# Strong-coupling threshold and normal-mode splitting

## 1. Conventions and premises

A drum forms one plate of the capacitor in a microwave circuit. A tone at $\omega_d$ drives the circuit below its resonance.

- $\omega_c$: circuit frequency at the drum's mean position under drive. $\Omega$: drum frequency. $m$: effective mass.
- $\Delta=\omega_d-\omega_c$. The red sideband is $\Delta=-\Omega$.
- $\kappa,\gamma$: **energy** decay rates of circuit and drum, in angular units. Amplitudes decay at $\kappa/2$ and $\gamma/2$. $\kappa_e$ is the part of $\kappa$ due to the drive port.
- Time dependence $e^{-i\omega t}$, so decay means $\operatorname{Im}\omega<0$.
- $D=\kappa-\gamma$.

Premises:

1. One circuit mode and one harmonic drum mode, each with Markovian damping of its amplitude.
2. The circuit frequency is linear in the displacement $x$.
3. Fluctuations about the driven steady state are kept to first order.
4. Terms rotating at $2\Omega$ are dropped (rotating-wave limit).

## 2. Coupling of drum and circuit

Let $x$ be the displacement from the mean position, positive when the gap $d-x$ shrinks. With a fixed stray capacitance $C_s$ and a parallel-plate drum capacitance $C_d$ at $x=0$,

$$\omega(x)=\frac{1}{\sqrt{L\,C(x)}},\qquad C(x)=C_s+\frac{C_d\,d}{d-x}.$$

Since $C'(0)=C_d/d$,

$$\omega'(0)=-\frac{\omega_c}{2C(0)}\,C'(0)=-G,\qquad G=\frac{\eta\,\omega_c}{2d},\qquad \eta=\frac{C_d}{C_s+C_d}.$$

Write $x=x_z(b+b^\dagger)$ with $x_z=\sqrt{\hbar/(2m\Omega)}$. The single-photon coupling is

$$g_0=Gx_z=\frac{\eta\,\omega_c x_z}{2d}.$$

The mean photon number $n$ exerts a static force $\hbar Gn$. It displaces the drum by $x_s$ from its unloaded position, where $m\Omega^2x_s=\hbar Gn$. The elastic energy is therefore

$$\tfrac12m\Omega^2(x+x_s)^2=\tfrac12m\Omega^2x^2+\hbar Gn\,x+\text{const}.$$

In the frame rotating at $\omega_d$, and apart from the drive term,

$$H=-\hbar\Delta\,a^\dagger a+\hbar\Omega\,b^\dagger b-\hbar g_0(a^\dagger a-n)(b+b^\dagger).$$

## 3. Linearised equations

Use $\dot O=(i/\hbar)[H,O]$ with $[a,a^\dagger]=[b,b^\dagger]=1$. Adding damping and the drive amplitude $s$ gives

$$\dot a=\left(i\Delta-\tfrac{\kappa}{2}\right)a+ig_0a(b+b^\dagger)+\sqrt{\kappa_e}\,s+\text{noise},$$

$$\dot b=-\left(i\Omega+\tfrac{\gamma}{2}\right)b+ig_0(a^\dagger a-n)+\text{noise}.$$

The incident power is $P=\hbar\omega_d|s|^2$, and the noise terms have zero mean.

**Steady state.** Set $a=\alpha$, $b=0$. The second equation holds for $|\alpha|^2=n$. The first gives

$$\alpha=\frac{\sqrt{\kappa_e}\,s}{\kappa/2-i\Delta},\qquad n=\frac{\kappa_e}{\Delta^2+\kappa^2/4}\,\frac{P}{\hbar\omega_d}.$$

Choose the phase of $s$ so that $\alpha=\sqrt n>0$.

**Fluctuations.** Put $a=\alpha+\delta a$. To first order,

$$a^\dagger a-n\to\sqrt n\,(\delta a+\delta a^\dagger),\qquad a(b+b^\dagger)\to\sqrt n\,(b+b^\dagger).$$

Define $g=g_0\sqrt n$. At $\Delta=-\Omega$,

$$\dot{\delta a}=-\left(i\Omega+\tfrac{\kappa}{2}\right)\delta a+ig(b+b^\dagger)+\text{noise},$$

$$\dot b=-\left(i\Omega+\tfrac{\gamma}{2}\right)b+ig(\delta a+\delta a^\dagger)+\text{noise}.$$

**Rotating-wave step.** Insert $\delta a=Ae^{-i\Omega t}$ and $b=Be^{-i\Omega t}$. The terms in $B$ and $A$ lose their phase factors. The terms in $B^\dagger$ and $A^\dagger$ acquire $e^{2i\Omega t}$ and are dropped by premise 4. For the mean amplitudes,

$$\frac{d}{dt}\begin{pmatrix}A\\B\end{pmatrix}=M\begin{pmatrix}A\\B\end{pmatrix},\qquad M=\begin{pmatrix}-\kappa/2&ig\\ ig&-\gamma/2\end{pmatrix}.$$

## 4. Eigenfrequencies and threshold

The condition $\det(M-\lambda)=0$ reads

$$\lambda^2+\frac{\kappa+\gamma}{2}\lambda+\frac{\kappa\gamma}{4}+g^2=0.$$

Complete the square, using $(\kappa+\gamma)^2-4\kappa\gamma=(\kappa-\gamma)^2$:

$$\left(\lambda+\frac{\kappa+\gamma}{4}\right)^2=\frac{(\kappa-\gamma)^2}{16}-g^2.$$

A solution $e^{\lambda t}$ in the rotating frame has $\omega=\Omega+i\lambda$ in the frame of the drive. Hence

$$\boxed{\;\omega_\pm=\Omega-i\,\frac{\kappa+\gamma}{4}\pm\sqrt{g^2-\frac{(\kappa-\gamma)^2}{16}}\;}$$

**Above threshold**, $g>|\kappa-\gamma|/4$. The root is real and the eigenfrequencies separate by

$$\boxed{\;S=\operatorname{Re}(\omega_+-\omega_-)=2\sqrt{g^2-\frac{(\kappa-\gamma)^2}{16}}\;}$$

Both modes lose energy at the rate $-2\operatorname{Im}\omega_\pm=(\kappa+\gamma)/2$.

**Below threshold**, $g<|\kappa-\gamma|/4$. The root is imaginary. Both real parts equal $\Omega$, and the energy decay rates differ:

$$\Gamma_\pm=\frac{\kappa+\gamma}{2}\pm2\sqrt{\frac{(\kappa-\gamma)^2}{16}-g^2}.$$

For $\kappa>\gamma$ and $g\to0$, expansion of the root gives

$$\Gamma_-=\gamma+\frac{4g^2}{\kappa-\gamma}+O(g^4).$$

The slow mode is then the drum, with damping added by the circuit.

**At threshold**, with $\kappa\ne\gamma$, the two eigenvalues coincide. The matrix $N=M+(\kappa+\gamma)/4$ is nonzero but satisfies $N^2=0$, so $M$ has a single eigenvector. For $\kappa=\gamma$ the threshold is $g=0$, and every $g>0$ splits the modes.

## 5. Why both modes share one decay rate

The first row of $(M-\lambda)v=0$ gives $igB=(\lambda+\kappa/2)A$. Above threshold $\lambda_\pm=-(\kappa+\gamma)/4\mp iS/2$, so

$$\left(\frac BA\right)_\pm=\frac{\mp S/2-iD/4}{g}.$$

Since $S^2/4+D^2/16=g^2$,

$$\left|\frac BA\right|_\pm^2=\frac{S^2/4+D^2/16}{g^2}=1.$$

Each mode is half circuit and half drum. The equations of motion give

$$\frac{d}{dt}\left(|A|^2+|B|^2\right)=-\kappa|A|^2-\gamma|B|^2,$$

because the coupling terms cancel. Equal weights turn the right side into $-\tfrac12(\kappa+\gamma)(|A|^2+|B|^2)$, the rate found in section 4.

## 6. Exchange in time

Above threshold $N^2=-(S/2)^2$. The exponential series then sums to

$$e^{Mt}=e^{-(\kappa+\gamma)t/4}\left[\cos\frac{St}{2}+\frac{2N}{S}\sin\frac{St}{2}\right].$$

Start with $A(0)=0$, $B(0)=1$. Since $N_{12}=ig$ and $N_{22}=D/4$,

$$A(t)=i\,\frac{2g}{S}\,e^{-(\kappa+\gamma)t/4}\sin\frac{St}{2},$$

$$B(t)=e^{-(\kappa+\gamma)t/4}\left[\cos\frac{St}{2}+\frac{D}{2S}\sin\frac{St}{2}\right].$$

For $D>0$ the drum amplitude first vanishes when $\tan(St/2)=-2S/D$, that is at

$$t_0=\frac2S\left(\pi-\arctan\frac{2S}{D}\right).$$

There

$$\sin^2\frac{St_0}{2}=\frac{4S^2}{4S^2+D^2}=\frac{S^2}{4g^2},$$

so the fraction of the initial quanta held by the circuit is

$$|A(t_0)|^2=e^{-(\kappa+\gamma)t_0/2}.$$

## 7. Split eigenfrequencies and split peaks

Separate eigenfrequencies need not give two maxima in a response curve. Apply a weak force to the drum at $\Omega+\delta$, which adds $fe^{-i\delta t}$ to $\dot B$. With $A=A_0e^{-i\delta t}$ and $B=B_0e^{-i\delta t}$,

$$\left(\tfrac\kappa2-i\delta\right)A_0=igB_0,\qquad \left(\tfrac\gamma2-i\delta\right)B_0=igA_0+f.$$

Elimination of $B_0$ gives

$$A_0=\frac{igf}{(\kappa/2-i\delta)(\gamma/2-i\delta)+g^2}.$$

With $u=\delta^2$, the squared modulus of the denominator is

$$\left(g^2+\frac{\kappa\gamma}{4}-u\right)^2+\frac{(\kappa+\gamma)^2}{4}u.$$

This is a parabola in $u$ with its minimum at

$$u_*=g^2+\frac{\kappa\gamma}{4}-\frac{(\kappa+\gamma)^2}{8}=g^2-\frac{\kappa^2+\gamma^2}{8}.$$

If $u_*>0$, $|A_0|^2$ has two maxima a distance $S_p$ apart:

$$S_p=2\sqrt{g^2-\frac{\kappa^2+\gamma^2}{8}},\qquad g>\sqrt{\frac{\kappa^2+\gamma^2}{8}}.$$

If $u_*\le0$, the one maximum is at $\delta=0$. Subtraction gives

$$S^2-S_p^2=\frac{(\kappa+\gamma)^2}{4}>0.$$

The peaks thus lie closer together than the eigenfrequencies, and they separate at a larger $g$.

## 8. Check on the rotating-wave step

Take $\kappa=\gamma=0$ and keep all terms. Let $X_a=\delta a+\delta a^\dagger$ and $X_b=b+b^\dagger$. Differentiating twice,

$$\ddot X_a=-\Omega^2X_a+2g\Omega X_b,\qquad \ddot X_b=-\Omega^2X_b+2g\Omega X_a.$$

The sum and difference of $X_a$ and $X_b$ decouple, with squared frequencies $\Omega^2\mp2g\Omega$. Both are positive for $g<\Omega/2$. The undamped splitting is

$$\Omega\left(\sqrt{1+\frac{2g}{\Omega}}-\sqrt{1-\frac{2g}{\Omega}}\right)=2g\left[1+\frac{g^2}{2\Omega^2}+O\!\left(\frac{g^4}{\Omega^4}\right)\right].$$

Its leading term is the rotating-wave value $S=2g$ at zero damping.

## 9. Threshold in drive power

At fixed detuning $g^2=g_0^2n$ is proportional to $P$. Setting $g=|\kappa-\gamma|/4$ gives

$$n_t=\frac{(\kappa-\gamma)^2}{16g_0^2},\qquad P_t=\hbar\omega_d\,n_t\,\frac{\Omega^2+\kappa^2/4}{\kappa_e}.$$

For $\kappa\neq\gamma$ and $P>P_t$,

$$S=\frac{|\kappa-\gamma|}{2}\sqrt{\frac{P}{P_t}-1}.$$

## 10. Illustration: aluminium drum in a microwave circuit

Treat a model aluminium drum. All its parameters and those of its circuit are assumed:

| Assumed parameter | Value |
|---|---|
| $\omega_c/2\pi$ | 7 GHz |
| $\Omega/2\pi$ | 10 MHz |
| $\kappa/2\pi$ | 200 kHz |
| $\gamma/2\pi$ | 50 Hz |
| $\kappa_e/\kappa$ | 0.8 |
| effective mass $m$ | 5 × 10⁻¹⁴ kg |
| mean gap $d$ | 50 nm |
| capacitance share $\eta$ | 0.8 |

The incident power is set to $P=$ 10 nW, at $\omega_d=\omega_c-\Omega$.

**Coupling.** The zero-point amplitude is $x_z=$ 4.10 fm, which gives $g_0/2\pi=$ 229 Hz. The drive maintains $n=$ 5.50 × 10⁵ photons, so $g/2\pi=$ 170 kHz.

**Thresholds.** The eigenfrequencies separate above $g/2\pi=$ 50.0 kHz, reached at $n_t=$ 4.75 × 10⁴ photons and $P_t=$ 0.864 nW. The response of section 7 has two peaks above $g/2\pi=$ 70.7 kHz. The chosen drive exceeds both thresholds.

**Splitting.**

$$\frac{S}{2\pi}=325\ \text{kHz},\qquad \frac{S_p}{2\pi}=309\ \text{kHz}.$$

The common energy decay rate is $(\kappa+\gamma)/(4\pi)=$ 100 kHz in the same units, smaller than the splitting.

How far must the coupling rise before the split eigenfrequencies show up as two peaks? The plot gives both separations against $g/2\pi$ at fixed $\kappa/2\pi=$ 200 kHz and $\gamma/2\pi=$ 50 Hz, with zero standing for no separation. Between 50.0 and 70.7 kHz the eigenfrequencies are already apart while the response still has a single peak; beyond that the two curves draw together, and at the chosen drive they nearly agree.

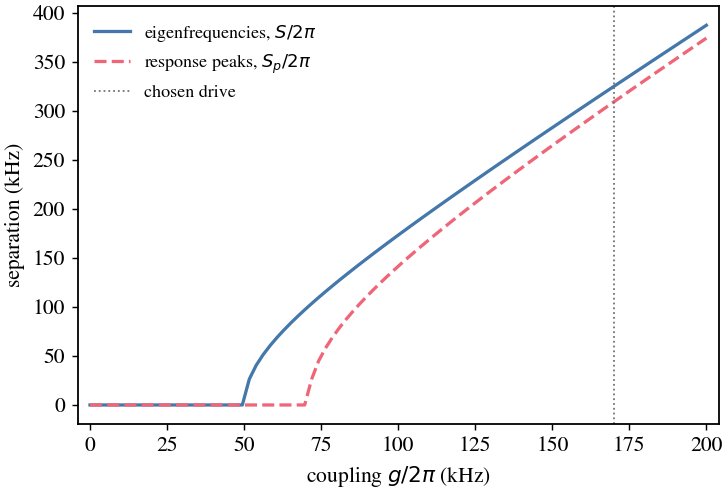

**Exchange.** An excitation placed in the drum has left it at $t_0=$ 1.83 µs. The circuit then holds the fraction 0.317 of the initial quanta.

**Rotating-wave check.** Here $g<\Omega/2$, and the leading relative correction to the undamped splitting is $g^2/(2\Omega^2)=$ 1.45 × 10⁻⁴.